## Question

The read current of each SRAM cell is set by one transistor in subthreshold. At fixed gate voltage,

$$I=I_0\,e^{-x/(nV_{\rm th})},\qquad V_{\rm th}=k_BT/q,\quad q>0,$$

where $x$ is the threshold shift (positive for a slower cell). The shifts are independent and Gaussian with mean zero and spread $\sigma$. The current depends on gate voltage minus threshold voltage, and the law is taken to hold for all $x$.

The following data were made for this exercise and rounded as readings are. The temperature is 300 K.

| Quantity | Value | Relative standard error |
|---|---|---|
| Slowest cell of a 4 kb array (4096 cells), $W$ | 0.55 nA | 3% |
| Mean current of a second array of the same size and design, $M$ | 14.1 nA | 2%, sampling included |
| Current ratio $g$ of a reference cell when its gate voltage rises by $\Delta V=$ 50 mV | 3.98 | 2% |

The slowest cell is assigned $x=z\sigma$ with $z=$ 3.5. Errors are independent; $T$ and $\Delta V$ are free of error. Find $I_0$, $n$ and $\sigma$ with their errors.

## Solution

**(a) Two equations from the currents.** Put $s=\sigma/(nV_{\rm th})$ and $x=\sigma u$. The weak cell gives $W=I_0e^{-zs}$. For the mean, completing the square gives

$$M=I_0\int_{-\infty}^{\infty}\frac{e^{-su-u^2/2}}{\sqrt{2\pi}}\,du=I_0e^{s^2/2}.$$

Thus $I_0$ is the median current, and the mean lies above it.

**(b) Inversion.** Dividing the two equations eliminates $I_0$:

$$\ln\frac MW=\frac{s^2}{2}+zs .$$

Since $M>W$, the two roots have opposite signs. The positive one is

$$s=-z+\sqrt{z^2+2\ln(M/W)}=0.83,\qquad I_0=We^{zs}.$$

**(c) Separating $n$ from $\sigma$.** $M$ and $W$ contain $n$ and $\sigma$ through $s$ alone, so the third reading is needed. From $g=e^{\Delta V/(nV_{\rm th})}$,

$$n=\frac{\Delta V}{V_{\rm th}\ln g},\qquad \sigma=snV_{\rm th}=\frac{s\,\Delta V}{\ln g}.$$

The temperature cancels from $\sigma$.

**(d) Error in the position of the slowest cell.** The expected number of cells beyond $z\sigma$ is 0.95, but the largest of $N$ standard normal draws fluctuates. Its density is $N\varphi(u)\Phi(u)^{N-1}$, with $\varphi$ and $\Phi$ the standard normal density and distribution function. Its root-mean-square deviation from the assigned $z$ is therefore

$$\delta z=\left[\int_{-\infty}^{\infty}(u-z)^2N\varphi(u)\Phi(u)^{N-1}du\right]^{1/2}=0.34.$$

**(e) Propagation to first order.** Differentiating the equation in (b), and then $\ln I_0=\ln W+zs$, gives

$$ds=\frac{d\ln M-d\ln W-s\,dz}{s+z},$$

$$d\ln I_0=\frac{z\,d\ln M+s\,d\ln W+s^2dz}{s+z}.$$

With relative errors $r_M,r_W,r_g$, independent terms add in quadrature:

$$\delta s=\frac{\sqrt{r_M^2+r_W^2+s^2\delta z^2}}{s+z},$$

$$\frac{\delta I_0}{I_0}=\frac{\sqrt{z^2r_M^2+s^2r_W^2+s^4\delta z^2}}{s+z},$$

$$\frac{\delta n}{n}=\frac{r_g}{\ln g},\qquad
\frac{\delta\sigma}{\sigma}=\sqrt{\left(\frac{\delta s}{s}\right)^2+\left(\frac{r_g}{\ln g}\right)^2}.$$

## Answer

| Parameter | Value | Error |
|---|---|---|
| $I_0$ | 10.0 nA | 0.6 nA |
| $n$ | 1.40 | 0.02 |
| $\sigma$ | 30.0 mV | 2.4 mV |

In $\delta s$, the term $s\,\delta z$ exceeds the two current errors combined. For $r_M=r_W=0$, $\delta s$ would be $s\,\delta z/(s+z)=$ 0.066.

The relative error $r_W$ of the weak-cell current is varied in the figure, which shows $\delta s$ and its contributions with $M$, $W$, $z$, $\delta z$ and $r_M=$ 2% held fixed. At the given $r_W$ the full error lies almost on the level set by $\delta z$ alone, so a more precise current reading would hardly reduce it. The current errors match the contribution of $\delta z$ only at $r_W\approx$ 28%.

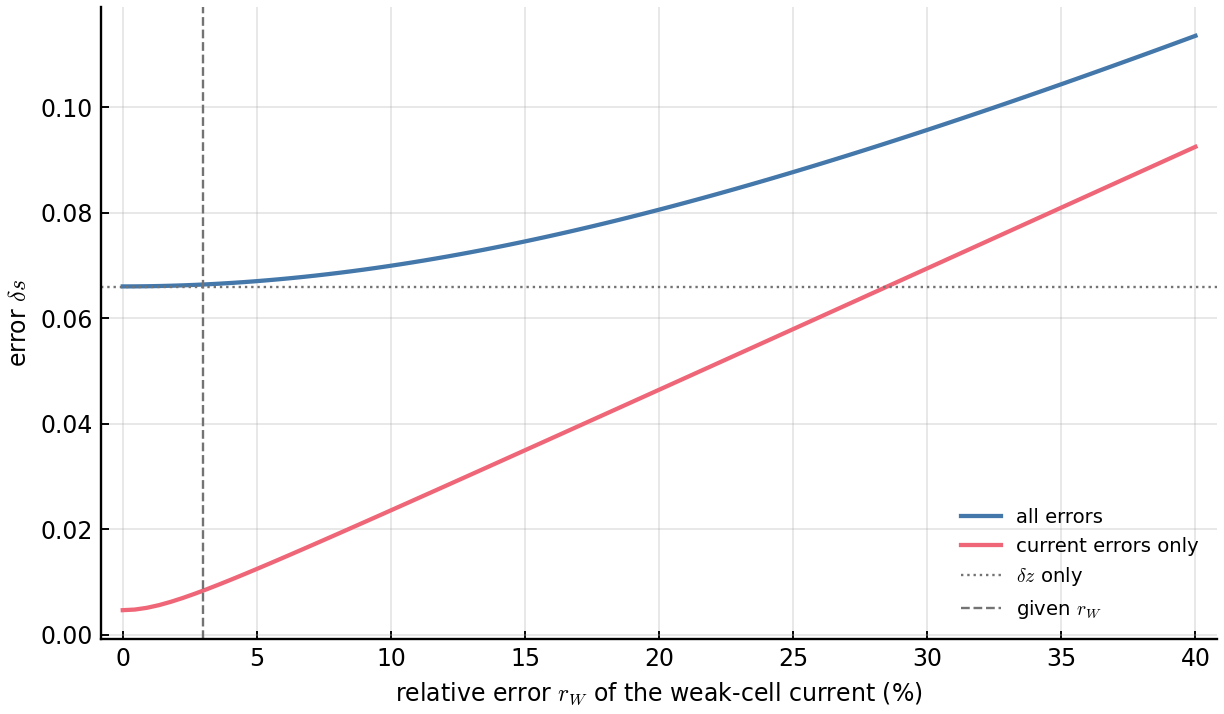

